\section{Rotational striations: pitch and remelting threshold}

A crystal that turns in a thermal field with a displaced axis grows at a rate that rises and falls once per turn. The dopant content follows this rhythm and is frozen in as layers, the rotational striations. The problems below derive the distance between the layers and the condition under which part of each new layer melts again.

\subsection*{Conventions and premises}

\begin{itemize}
\item The $z$ axis points upward along the rotation axis, with the crystal above the melt. The crystal turns at constant angular speed $\omega>0$ and rises at constant speed $v_0>0$ relative to the thermal field.
\item The thermal field is steady in the laboratory frame and is prescribed: it does not respond to changes of the local growth rate.
\item The interface follows the isotherm $T=T_m$, where $T_m$ is the melting temperature.
\item The growth rate $v$ is measured along the axis, at a point fixed in the crystal. Negative $v$ means melting.
\item $\Delta T$ is an amplitude, half of the peak-to-peak temperature swing.
\end{itemize}

\subsection*{Problem 1: What does an off-centre field do at a given radius?}

Near the interface the field is symmetric about a vertical thermal axis,
\begin{equation}
T=T_m-Gz+\frac{b}{2}\rho^2 ,
\label{eq:field}
\end{equation}
where $\rho$ is the distance from the thermal axis, $G>0$ is the size of the axial gradient and $b>0$. The thermal axis lies a distance $\delta$ from the rotation axis, at azimuth $\varphi=0$. Find the temperature on a circle of radius $r$ about the rotation axis, and the height of the interface there.

\paragraph{Solution.} The law of cosines gives $\rho^2=r^2+\delta^2-2r\delta\cos\varphi$. Inserted in (\ref{eq:field}), it yields
\begin{equation}
T=T_m-Gz+\frac{b}{2}\,(r^2+\delta^2)-\Delta T\cos\varphi ,
\qquad \Delta T=b\,r\,\delta .
\label{eq:amp}
\end{equation}
At fixed height the temperature therefore varies once around the circle, with an amplitude proportional to both radius and offset. Setting $T=T_m$ gives the interface height
\begin{equation}
z_i(\varphi)=\frac{b}{2G}\,(r^2+\delta^2)-\frac{\Delta T}{G}\cos\varphi .
\label{eq:height}
\end{equation}
The interface is at rest in the laboratory, but its height differs from one azimuth to the next by up to $2\Delta T/G$.

\subsection*{Problem 2: How fast does a point of the crystal grow?}

Follow a vertical line fixed in the crystal at radius $r$. Its azimuth is $\varphi=\varphi_0+\omega t$. Find the growth rate along this line.

\paragraph{Solution.} Measure height from a mark that rises with the crystal. On this scale the interface stands at
\begin{equation}
\zeta_i(t)=z_i(\varphi_0+\omega t)-v_0t .
\end{equation}
The crystal grows downward, so its growth rate is $v=-d\zeta_i/dt$. With (\ref{eq:height}),
\begin{equation}
v=v_0-\frac{\omega\,\Delta T}{G}\sin(\varphi_0+\omega t).
\end{equation}
Since $-\sin\alpha=\cos(\alpha+\pi/2)$, a suitable zero of time for the chosen line turns this into
\begin{equation}
v(t)=v_0+\frac{\omega\,\Delta T}{G}\cos\omega t .
\label{eq:rate}
\end{equation}
The steady tilt of the isotherm has become an oscillation in time because the crystal turns through it. The factor $\omega$ comes from the time derivative: the same tilt, crossed twice as fast, gives twice the modulation.

\subsection*{Problem 3: What is the striation pitch?}

The solid takes up $k$ times the dopant concentration $C$ of the melt at the interface, with $k\neq1$. Take solid and melt to have equal density. Assume that the dopant content frozen in has settled into a periodic course with one maximum per turn. Find the distance between neighbouring maxima while $v>0$ throughout.

\paragraph{Solution.} During growth, melt of concentration $C$ is consumed at the rate $v$ per unit area, while the solid keeps $kC$. The difference
\begin{equation}
j=(1-k)\,C\,v
\end{equation}
is handed back to the melt; for $k>1$ it is negative and the melt is depleted. The modulation of $v$ thus drives the dopant concentration at the interface.

The length grown since $t=0$ is the integral of (\ref{eq:rate}),
\begin{equation}
s(t)=v_0t+\frac{\Delta T}{G}\sin\omega t .
\label{eq:length}
\end{equation}
One turn takes $2\pi/\omega$ and leaves the sine unchanged. For any starting time,
\begin{equation}
s\!\left(t+\frac{2\pi}{\omega}\right)-s(t)=\frac{2\pi v_0}{\omega}\equiv P .
\label{eq:pitch}
\end{equation}
Neighbouring maxima are frozen in one turn apart, so $P$ is the pitch. A delay between growth rate and dopant content shifts all maxima alike and leaves $P$ unchanged. Neither $\Delta T$ nor $G$ enters.

The two halves of a turn do not contribute equally. The half with $\cos\omega t>0$ adds the length
\begin{equation}
\int_{-\pi/2\omega}^{\pi/2\omega}v\,dt=\frac{P}{2}+\frac{2\Delta T}{G},
\label{eq:half}
\end{equation}
and the other half adds $P/2-2\Delta T/G$.

\subsection*{Problem 4: When does the crystal melt back, and how far?}

Find the threshold for $v<0$. Above it, find the fraction of each turn spent melting and the thickness melted per turn. Does the pitch change?

\paragraph{Solution.} Define the modulation ratio
\begin{equation}
m=\frac{\omega\,\Delta T}{G\,v_0},\qquad v=v_0\,(1+m\cos\omega t).
\label{eq:m}
\end{equation}
The lowest rate is $v_0(1-m)$. It reaches zero at $m=1$, so the threshold is
\begin{equation}
\omega\,\Delta T=G\,v_0 ,
\label{eq:threshold}
\end{equation}
and melting occurs for any larger $\omega\,\Delta T$. In terms of the height amplitude of the interface, the threshold reads $\Delta T/G=v_0/\omega=P/2\pi$. With this value in (\ref{eq:half}), the fast half of the turn supplies the share $1/2+1/\pi$ of the pitch, which is 81.8 percent.

For $m>1$ the rate is negative while $\omega t$ lies within $\alpha=\arccos(1/m)$ of $\pi$. The melting fraction of a turn is therefore
\begin{equation}
f=\frac{1}{\pi}\arccos\frac{1}{m}.
\label{eq:fraction}
\end{equation}
With $x=\omega t-\pi$, the thickness melted in each turn is
\begin{equation}
h=\frac{v_0}{\omega}\int_{-\alpha}^{\alpha}(m\cos x-1)\,dx
=\frac{2v_0}{\omega}\left(\sqrt{m^2-1}-\arccos\frac{1}{m}\right).
\label{eq:depth}
\end{equation}
The net gain per turn is still $P$, so the thickness solidified per turn is $P+h$.

That remelting leaves the net gain per turn unchanged can be seen from the grown length (\ref{eq:length}), plotted in units of $P$ over two turns for $m=0$, 1 and 3. At $m=1$ the curve only levels off for an instant in each turn, while at $m=3$ it falls by the melted thickness $h$ before it rises again. After every full turn the three curves meet, one pitch higher than before.

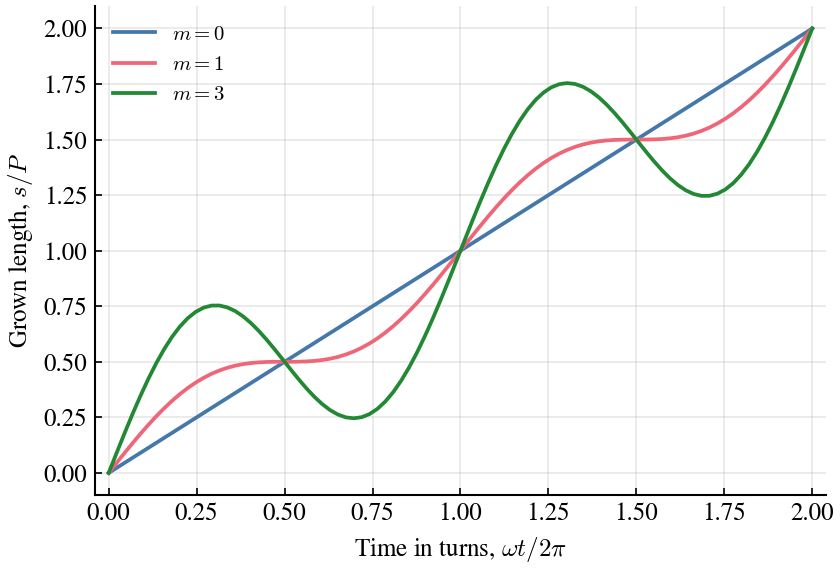

The surviving solid at a given level dates from the last time the interface passed that level. By (\ref{eq:pitch}), a level higher in $s$ by $P$ has its last passage one turn later. The surviving pattern therefore repeats with the same distance $P$, although part of each turn's record has been erased.

\subsection*{Problem 5: Where in the cross-section does remelting start?}

Describe the curved isotherm by its bow $B$, the rise of the interface from the thermal axis to a distance $R$ from it, where $R$ is the crystal radius. Find the part of the cross-section that melts back.

\paragraph{Solution.} With $T=T_m$, equation (\ref{eq:field}) gives $B=bR^2/2G$, hence $b=2GB/R^2$. Equations (\ref{eq:amp}) and (\ref{eq:m}) then give
\begin{equation}
\Delta T=\frac{2GB\,\delta\,r}{R^2},\qquad
m=\frac{2B\,\delta\,\omega\,r}{R^2v_0}.
\label{eq:radial}
\end{equation}
The gradient cancels from $m$ when the bow is given. The ratio grows in proportion to $r$, so remelting starts at the edge. Setting $m=1$ at $r=R$ gives the offset at which this happens, and setting $m=1$ at a larger offset gives the inner boundary of the remelting ring:
\begin{equation}
\delta_c=\frac{R\,v_0}{2B\,\omega},\qquad
r_c=R\,\frac{\delta_c}{\delta}\quad(\delta>\delta_c).
\label{eq:ring}
\end{equation}

\subsection*{Problem 6: A 200 mm silicon crystal at 15 rpm}

A silicon crystal of diameter 200 mm turns at 15 rpm. For the model, take an assumed pull rate $v_0=$ 0.015 mm/s, an assumed axial gradient $G=$ 3 K/mm, an assumed bow $B=$ 5 mm and an assumed axis offset $\delta=$ 0.2 mm. Find the pitch, the threshold amplitude and the extent of remelting. At what rotation rate would remelting stop if the thermal field stayed the same?

\paragraph{Solution.} The angular speed is $\omega=$ 1.57 rad/s. Equation (\ref{eq:pitch}) gives a pitch of 60 $\mu$m.

From (\ref{eq:threshold}), the threshold amplitude is $Gv_0/\omega=$ 0.0286 K. It corresponds to an interface height amplitude of 9.55 $\mu$m.

The critical offset from (\ref{eq:ring}) is 95.5 $\mu$m. The assumed offset exceeds it, so the outer part of the crystal melts back once per turn. The ring begins at $r_c=$ 47.7 mm and covers the fraction $1-(r_c/R)^2$ of the cross-section, or 77.2 percent. Three radii inside the ring give, from (\ref{eq:radial}), (\ref{eq:fraction}) and (\ref{eq:depth}):

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (mm) & $\Delta T$ (K) & $m$ & $f$ (percent) & $h$ ($\mu$m) \\
\hline
50 & 0.0300 & 1.05 & 9.59 & 0.181 \\
75 & 0.0450 & 1.57 & 28.0 & 6.32 \\
100 & 0.0600 & 2.09 & 34.2 & 14.7 \\
\hline
\end{tabular}
\end{center}

At the edge, the interface solidifies 74.7 $\mu$m per turn, melts 14.7 $\mu$m of it and keeps one pitch.

With the field and pull rate held fixed, $m$ is proportional to $\omega$. The edge reaches $m=1$ when the rotation is slowed to
\begin{equation}
\omega_c=\frac{R\,v_0}{2B\,\delta},
\end{equation}
which is 7.16 rpm. At or below this rate no point of the cross-section melts back. The pitch at $\omega_c$ is 126 $\mu$m: slower rotation removes the remelting and spaces the striations more widely.

These results belong to the model with its assumed parameters. For another pull rate, gradient or rotation rate, first compute $P=2\pi v_0/\omega$, then compare $\omega\,\Delta T$ with $Gv_0$ at the radius of interest.